Conductance peak of a continuum of interface states under an insulated gate

Conventions. All admittances, capacitances and state numbers are per unit gate area. Small signals vary as exp(iωt), and δ marks their complex amplitudes. q is the positive elementary charge, k is Boltzmann's constant, and E is electron energy. The surface potential ψ is measured from the neutral bulk of the semiconductor and is positive when it lowers the electron energy at the surface. D_it is the number of interface states per area and energy. In the product q²D_it the energy is taken in joules, so that the product is a capacitance per area.

Premises. The semiconductor is n-type and non-degenerate at its surface. Interface states exchange electrons with the conduction band alone. Electrons at the surface stay in equilibrium with the bulk during the signal, and q|δψ| is much smaller than kT. The surface potential has the same value everywhere under the gate.

PROBLEM 1. How does one state follow the signal?

A state has the equilibrium occupancy f₀, given by the Fermi function 1/(1 + exp((E − E_F)/kT)). It captures electrons with the coefficient c, and the electron density at the surface is n. Find the occupancy amplitude δf caused by δψ.

Solution

An empty state captures at the rate cn, and a full one emits at a rate e that does not depend on n. Hence

df/dt = c n (1 − f) − e f.

In equilibrium the right side is zero at n = n₀ and f = f₀, which fixes the emission rate:

e = c n₀ (1 − f₀)/f₀.

Now let n = n₀ + δn and f = f₀ + δf, and keep terms of first order:

iω δf = c (1 − f₀) δn − (c n₀ + e) δf.

The bracket simplifies, because c n₀ + e = c n₀/f₀. Define the capture time of an empty state as

τ = 1/(c n₀).

Since n is proportional to exp(qψ/kT), δn/n₀ = q δψ/kT. Solving for δf gives

δf = f₀(1 − f₀) (q δψ/kT) / (1 + iω f₀ τ).

The occupancy therefore relaxes with the time f₀τ. For a state at the Fermi level f₀ = 1/2, and the relaxation time is τ/2. The two times have to be kept apart: τ belongs to capture by an empty state, and f₀τ belongs to the combined action of capture and emission.

PROBLEM 2. What admittance does a single level have?

N_t states per area share one energy. Find their admittance between the interface and the semiconductor bulk, and the frequency at which conductance divided by ω is largest.

Solution

When electrons move from the semiconductor into the states, conventional current flows from the interface to the bulk. Its amplitude is q · iω N_t δf. Division by δψ gives

Y = iω (q²N_t/kT) f₀(1 − f₀) / (1 + iω f₀ τ).

Write s = ω f₀ τ and Y = G + iωC. Multiplying numerator and denominator by 1 − is separates the parts:

G/ω = (q²N_t/kT) f₀(1 − f₀) · s/(1 + s²)
C = (q²N_t/kT) f₀(1 − f₀) · 1/(1 + s²).

The derivative of s/(1 + s²) is (1 − s²)/(1 + s²)². It changes from positive to negative at s = 1, where s/(1 + s²) = 1/2. The single level thus has its peak at ω f₀ τ = 1. Replacing s by 1/s leaves s/(1 + s²) unchanged, so the peak is symmetric on a logarithmic frequency axis.

PROBLEM 3. What changes when the states form a continuum?

The states are now spread over energy with a constant D_it, and c is the same for all of them. Treat the energy axis as unbounded. Find G_p/ω and the capacitance C_it of the states.

Solution

All states see the same n₀ and have the same c, so they share one τ. Their relaxation times f₀τ still differ, because f₀ depends on energy. Each slice dE contains D_it dE states, and all slices are in parallel:

Y = iω (q²D_it/kT) ∫ f₀(1 − f₀) / (1 + iω f₀ τ) dE.

The Fermi function obeys df₀/dE = −f₀(1 − f₀)/kT. This turns the energy integral into an integral over occupancy, which runs from 0 to 1:

Y = iω q²D_it ∫₀¹ df₀ / (1 + iωτ f₀) = (q²D_it/τ) ln(1 + iωτ).

With x = ωτ, the principal logarithm is ln(1 + ix) = ½ ln(1 + x²) + i arctan x. The real and imaginary parts are therefore

G_p/ω = q²D_it ln(1 + ω²τ²) / (2ωτ)
C_it = q²D_it arctan(ωτ) / (ωτ).

At low frequency G_p/ω approaches q²D_it ωτ/2 and C_it approaches q²D_it. At high frequency both tend to zero. Temperature has dropped out of the prefactor: the factor 1/kT in the response of each state is cancelled by the factor kT in dE = −kT df₀/[f₀(1 − f₀)].

PROBLEM 4. Where is the peak, and how high is it?

Find the maximum of g(x) = ln(1 + x²)/(2x) for x > 0.

Solution

Differentiation gives

dg/dx = [2x²/(1 + x²) − ln(1 + x²)] / (2x²).

Set u = 1 + x². The square bracket equals −k(u), with

k(u) = ln u − 2 + 2/u.

At u = 1 this function is zero. Its derivative is (u − 2)/u², so k falls until u = 2 and then rises without bound. It has a single zero u_p beyond u = 1. The slope of g is positive before that zero and negative after it, so g has one maximum.

The zero has a closed form. From ln u + 2/u = 2 it follows that

(−2/u) exp(−2/u) = −2 exp(−2).

The solution −2/u = −2 is the point u = 1. The other solution is given by the principal Lambert function W₀:

u_p = −2/W₀(−2 exp(−2)), x_p = √(u_p − 1) = 1.980.

At the maximum ln(1 + x_p²) = 2x_p²/(1 + x_p²), which shortens the peak value to

g(x_p) = x_p/(1 + x_p²) = 0.4024.

The result for the continuum is

(G_p/ω)_max = 0.4024 q²D_it at ωτ = 1.980.

Read backwards, it converts a peak into a state density and a capture time:

D_it = 2.485 (G_p/ω)_max / q²
τ = 1.980 / ω_p.

For a state at the Fermi level, ω_p times the relaxation time τ/2 is 0.990.

PROBLEM 5. Which energies does the peak sample?

At the peak frequency, find the energies above and below which one tenth of G_p/ω arises.

Solution

In terms of occupancy, the contribution to G_p/ω is q²D_it x f₀/(1 + x²f₀²) df₀. Integrated from 0 to f, it gives q²D_it ln(1 + x²f²)/(2x). States with occupancy below f, which lie higher in energy, therefore supply the fraction

p = ln(1 + x²f²) / ln(1 + x²).

Solving for f gives

f = √((1 + x²)^p − 1) / x,

and the Fermi function returns the energy, E − E_F = kT ln((1 − f)/f).

At x = x_p the fraction p = 1/10 belongs to f = 0.210, or E − E_F = 1.33 kT. The fraction p = 9/10 belongs to f = 0.903, or E − E_F = −2.23 kT. Between these two energies, a window 3.55 kT wide, lie the states that supply four fifths of the peak. The energy that halves the contribution is found from p = 1/2 and lies at E − E_F = −0.231 kT, slightly below the Fermi level.

PROBLEM 6. How is the oxide removed from the reading?

A bridge reads a parallel capacitance C_m and conductance G_m between gate and bulk. The gate oxide is a lossless capacitance C_ox in series with the interface. At the interface, the depletion capacitance C_D is parallel to the states. Series resistance and leakage are zero. Find G_p/ω and C_p = C_D + C_it.

Solution

Divide every admittance by iω. The reading becomes the complex capacitance C_m − i g_m, with g_m = G_m/ω. The interface becomes C* = C_p − i G_p/ω. Series connection means

1/(C_m − i g_m) = 1/C_ox + 1/C*.

Hence

C* = C_ox (C_m − i g_m) / (C_ox − C_m + i g_m).

Multiply numerator and denominator by C_ox − C_m − i g_m, and write M = (C_ox − C_m)² + g_m². The parts are

G_p/ω = C_ox² g_m / M
C_p = C_ox [C_m (C_ox − C_m) − g_m²] / M.

The conductance peak has to be sought in G_p/ω, after this step, because M changes with frequency.

PROBLEM 7. Extract D_it and τ for HfO₂ on m-plane n-GaN

A model HfO₂/m-plane n-GaN capacitor is held at 350 K and at one gate bias in depletion. Its oxide capacitance is 900 nF/cm². A frequency sweep, corrected as in Problem 6, has its maximum of G_p/ω at 20 kHz. The readings below are constructed for this model, with C_m and G_m/ω in nF/cm².

Frequency 5 kHz: C_m = 303.2, G_m/ω = 31.3
Frequency 20 kHz: C_m = 251.0, G_m/ω = 67.8
Frequency 80 kHz: C_m = 177.3, G_m/ω = 54.5

Find D_it and τ, and test whether the readings fit a continuum.

Solution

The oxide correction gives, in the order of the readings,

G_p/ω = 71.0, 129 and 84.0 nF/cm².

The middle value is the peak. The relations of Problem 4 yield

D_it = 2.00 × 10¹² eV⁻¹ cm⁻²
τ = 1.980/(2π · 20 kHz) = 15.8 µs.

The two outer readings test the shape. Relative to the peak, they are 0.550 on the low-frequency side and 0.652 on the high-frequency side. The continuum predicts g(x_p/4)/g(x_p) = 0.550 and g(4x_p)/g(x_p) = 0.652. Both readings agree with this within one percent. A single level would give 2s/(1 + s²) = 8/17 = 0.471 on both sides, and both readings lie above that value.

The two outer readings lie on the curve of the continuum, which is broader than that of a single level and falls more slowly towards high frequency than towards low frequency. Plotted is G_p/ω against frequency, with both curves fixed to the peak of the middle reading, 129 nF/cm² at 20 kHz.

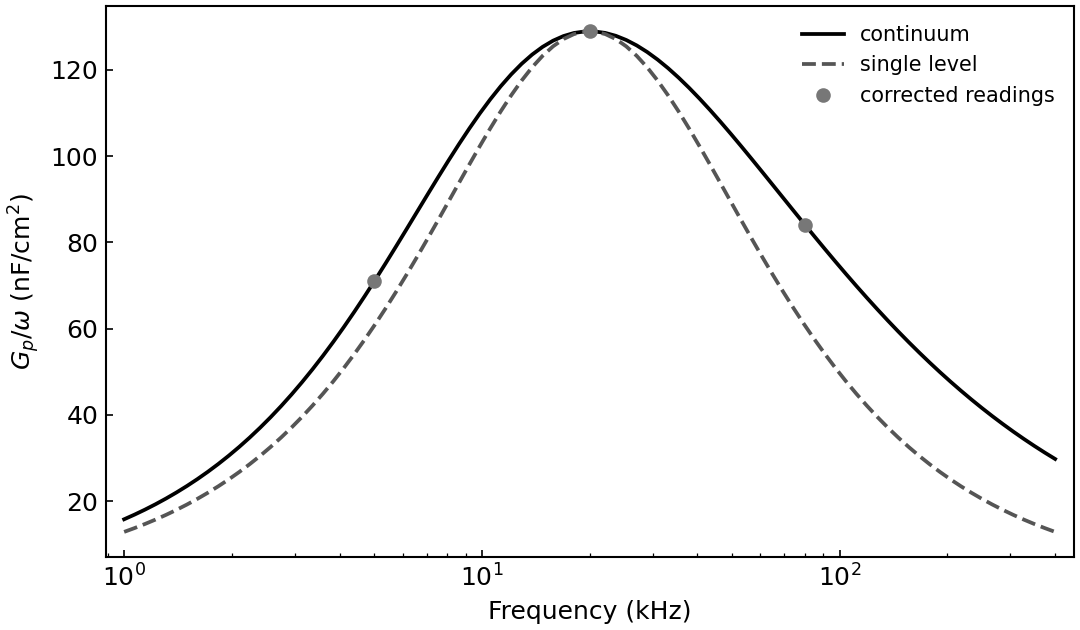

The capacitance supplies a second test. At a fixed bias, C_D = C_p − q²D_it arctan(ωτ)/(ωτ) has to be the same at each frequency. The readings give

C_D = 156, 156 and 156 nF/cm²,

which agree within one percent. The same D_it and τ thus account for both the loss and the capacitance.

PROBLEM 8. Where in the band gap do these states lie?

For the capacitor of Problem 7, assume a capture cross-section σ of 10⁻¹⁵ cm² and an isotropic electron mass m of 0.2 free-electron masses. Locate the surface Fermi level below the conduction band edge E_c, and state the energy range to which D_it belongs.

Solution

The capture coefficient is c = σv, with the mean thermal speed

v = √(8kT/(πm)) = 2.60 × 10⁷ cm/s.

The capture time then fixes the electron density at the surface:

n₀ = 1/(σvτ) = 2.44 × 10¹² cm⁻³.

The effective density of states of a parabolic band with two spin states is

N_c = 2 (2πmkT/h²)^(3/2) = 2.83 × 10¹⁸ cm⁻³.

Since n₀ is less than a thousandth of N_c, Boltzmann statistics apply, as the premises require. With n₀ = N_c exp(−(E_c − E_F)/kT),

E_c − E_F = kT ln(N_c σ v τ) = 0.421 eV.

Problem 5 turns this point into a range. At 350 K the central four fifths of the peak come from states between 0.381 eV and 0.488 eV below E_c. The extracted D_it is the density in this range, under the premise that it is constant there.

The assumed cross-section enters the energy through a logarithm. A value ten times larger would place the Fermi level deeper by kT ln 10 = 69.4 meV. It would leave D_it unchanged, because D_it follows from the peak height alone.

For this model capacitor, the peak of 129 nF/cm² at 20 kHz therefore means D_it = 2.00 × 10¹² eV⁻¹ cm⁻² and τ = 15.8 µs, with the surface Fermi level 0.421 eV below E_c for the assumed σ and m.